Student: My trenches lean because the plasma etch near the wafer edge arrives at an angle. I cut each trench horizontally at its floor and get two wall positions. You want me to turn them into a centre and a width. Why should I care?

Lecturer: Because the two wall variances then tell you whether centre and width vary together. Let the x axis point towards the nearby wafer rim, with its origin at the design centre of each trench. L is the left, inner edge and R is the right, outer edge. With centre c = (L + R)/2 and width w = R − L,

L = c − w/2,   R = c + w/2.   (1)

E[·] is the average over trenches, Var(X) = E[(X − E[X])²], and Cov(X,Y) = E[(X − E[X])(Y − E[Y])]. The claim, for finite variances of c and w, is

Var(L) + Var(R) = 2 Var(c) + Var(w)/2,   (2)
Var(R) − Var(L) = 2 Cov(c,w).   (3)

By (3), the edge variances differ if and only if centre and width are correlated.

Student: I object already. Tilt drags both walls the same way. How can it make one wall scatter more than the other?

Lecturer: Keep that objection; a model will settle it. First, the derivations.

FIRST DERIVATION: SQUARES OF DEVIATIONS

Lecturer: Write δX = X − E[X]. Averaging (1) and subtracting the result from (1) gives, for each trench,

δL = δc − δw/2,   δR = δc + δw/2.

Now add the squares. The cross terms are −δc δw and +δc δw, so they cancel:

(δL)² + (δR)² = 2(δc)² + (δw)²/2.

Average over trenches and you have (2).

Student: And for the difference you expand again?

Lecturer: Factor it instead:

(δR)² − (δL)² = (δR − δL)(δR + δL) = (δw)(2δc).

Its average is 2 Cov(c,w), which is (3).

Student: You averaged a product. Who says that average exists?

Lecturer: The inequality |δc δw| ≤ [(δc)² + (δw)²]/2 does. It follows from (|δc| − |δw|)² ≥ 0, and its right side has a finite average because both variances are finite.

SECOND DERIVATION: CURVATURE OF A CHARACTERISTIC FUNCTION

Student: One algebra trick doesn't convince me. Show me a route that never squares a wall deviation.

Lecturer: Then encode the joint distribution of c and w in its characteristic function,

φ(s,t) = E[exp(i(sc + tw))],

where s and t are real and have units of inverse length. Since φ(0,0) = 1 and φ is continuous, φ is nonzero near the origin. There we can define Λ(s,t) = ln φ(s,t), on the branch with Λ(0,0) = 0.

Student: What do its derivatives have to do with variances?

Lecturer: Differentiate φ under the average and set s = t = 0. With subscripts for partial derivatives,

φ_s = iE[c],   φ_t = iE[w],
φ_ss = −E[c²],   φ_st = −E[cw],   φ_tt = −E[w²].

For the logarithm, Λ_st = φ_st/φ − φ_s φ_t/φ². At the origin this becomes

Λ_st = −E[cw] + E[c]E[w] = −Cov(c,w).

Putting s or t in both places gives Λ_ss = −Var(c) and Λ_tt = −Var(w).

Student: Differentiating under an average needs a licence.

Lecturer: Here it is. The second derivatives of the exponential are bounded in magnitude by c², |cw| and w², and the first derivatives by |c| and |w|. All these bounds have finite averages when c and w have finite variances. Dominated convergence then permits the exchange and makes the second derivatives continuous.

Student: Fine. Where are the walls?

Lecturer: On two straight lines in the (s,t) plane. For the right wall, kR = kc + (k/2)w, so its characteristic function is φ(k, k/2). For the left wall it is φ(k, −k/2). Let ε = +1 denote the right wall and ε = −1 the left, and define

f_ε(k) = Λ(k, εk/2).

The chain rule gives

f_ε″(k) = Λ_ss + 2(ε/2)Λ_st + (ε/2)²Λ_tt = Λ_ss + εΛ_st + Λ_tt/4.

Student: And f_ε″(0) is minus the wall variance?

Lecturer: Yes. For a single variable X with characteristic function φ_X, the second derivative of ln φ_X at zero is φ_X″(0) − [φ_X′(0)]² = −E[X²] + (E[X])² = −Var(X). Apply that to each wall and reverse all signs:

Var(R) = Var(c) + Cov(c,w) + Var(w)/4,
Var(L) = Var(c) − Cov(c,w) + Var(w)/4.

Adding these gives (2), and subtracting the second from the first gives (3). The correlation enters as the mixed curvature of Λ, which the two lines sample with opposite signs.

THE TILT OBJECTION

Student: Back to my leaning trenches. Both walls still shift together.

Lecturer: Take a model in which every trench has the same depth H and a random tilt slope u, the tangent of the tilt angle. At the floor the tilt shifts the centre by Hu. Let the width respond to that shift with a coefficient g:

c = c₀ + Hu + p,   w = w₀ + gHu + q.

Here c₀ and w₀ are constants, and u, p and q are mutually uncorrelated. Let τ² = H² Var(u). Collecting the terms in each wall position gives

Var(R) = (1 + g/2)²τ² + Var(p) + Var(q)/4,
Var(L) = (1 − g/2)²τ² + Var(p) + Var(q)/4.

If g = 0, the two variances are equal, however large the tilt scatter τ is. Your objection is right for that case. If g > 0 and τ > 0, a shift towards the rim comes with widening. The widening adds to the motion of the outer wall and subtracts from that of the inner wall.

Student: So unequal variances don't detect tilt. They detect tilt coupled to width.

Lecturer: In this model, yes. Put in numbers, all assumed: H = 200 nm, a standard deviation of 0.01 for u, g = 0.5, and standard deviations of 1 nm for p and 1.5 nm for q. Then Var(R) = 7.8125 nm² and Var(L) = 3.8125 nm².

The step from tilt alone to tilt coupled to width shows when the wall variances are plotted against the standard deviation of u, with H = 200 nm and the standard deviations of p and q held at 1 nm and 1.5 nm. For g = 0 both walls share one curve, however large the tilt scatter. For g = 0.5 the two walls start from the same variance and separate as the tilt scatter grows, the outer wall above that shared curve and the inner wall below it.

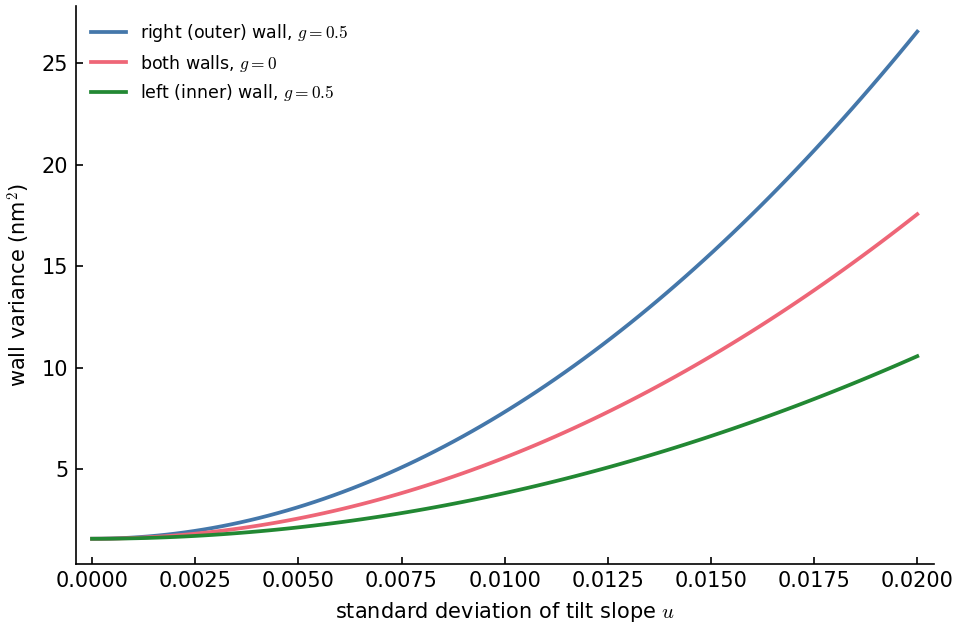

Student: I'll check the rule. The centre variance is τ² + Var(p) = 5.0000 nm², and the width variance is g²τ² + Var(q) = 3.2500 nm². So 2 Var(c) + Var(w)/2 is 11.625 nm², the sum of the wall variances. The covariance is gτ² = 2.0000 nm², and twice that is their difference.

HOW MUCH CORRELATION?

Student: Suppose I kept the two wall variances and threw away the pairing of walls. Can I still get the correlation coefficient ρ = Cov(c,w)/√(Var(c) Var(w))?

Lecturer: You get a lower bound on its magnitude. Let α = Var(c) and β = Var(w), both positive, and let S = 2α + β/2 be the sum in (2). Then

S² − 4αβ = (2α − β/2)² ≥ 0,

so √(αβ) ≤ S/2. Equation (3) gives |Cov(c,w)| = |Var(R) − Var(L)|/2. Dividing,

|ρ| ≥ |Var(R) − Var(L)| / [Var(R) + Var(L)].

In the model the bound is 0.344 and the actual coefficient is 0.496.

Student: And if my wall variances are equal, centre and width are independent?

Lecturer: No, they are uncorrelated. Let c take the values −a, 0 and a with equal probability, and let w = w₀ + |c|. Then E[c] = 0 and E[cw] = 0, so the covariance vanishes and the wall variances agree. Yet c determines w.

Student: Then I'll pool trenches from opposite rims, to get more data.

Lecturer: Watch the axis. Suppose the opposite rim is a mirror image, so that on one fixed axis each pair (c,w) becomes (−c,w). With equal numbers from both rims, the pooled averages of c and of cw are both zero. The pooled covariance is zero too, and (3) makes the wall variances equal even if each rim has a correlation. Point the axis towards the local rim on both sides, and the two populations have the same covariance with the same sign.

WHAT EACH ROUTE ASSUMES

Student: Now the fine print. What did the first derivation need?

Lecturer: Three things. Both walls belong to the same trench at the same height, so that (1) holds trench by trench. The variances of c and w are finite. And one linear averaging rule is used for every variance and covariance. A finite list of N trenches qualifies, with divisor N or N − 1, provided the divisor is the same throughout.

Student: And the second?

Lecturer: It needs the same geometry and finite variances. It also needs a normalised probability distribution, because φ(0,0) = 1 was used, and it relies on dominated convergence and on a logarithm near the origin. For a list of N trenches, give each the weight 1/N. That produces the variances with divisor N; multiplying every term by N/(N − 1) gives the other convention.

Student: You never said Gaussian.

Lecturer: Neither derivation uses a Gaussian shape, and neither uses independence of c and w.

Student: Last push. My sample variances differ. Have I proved a correlation in the process?

Lecturer: You have proved one in your sample. Let c and w − w₀ be independent in the population, each equal to +a or −a with equal probability. The population covariance is zero. A sample of two trenches can still contain (a, w₀ + a) and (−a, w₀ − a). With divisor N, its left-wall variance is a²/4 and its right-wall variance is 9a²/4. Their difference, 2a², is twice the sample covariance a², exactly as (3) demands. A statement about the process needs (3) for the population variances, so the sampling uncertainty of their difference has to be assessed first.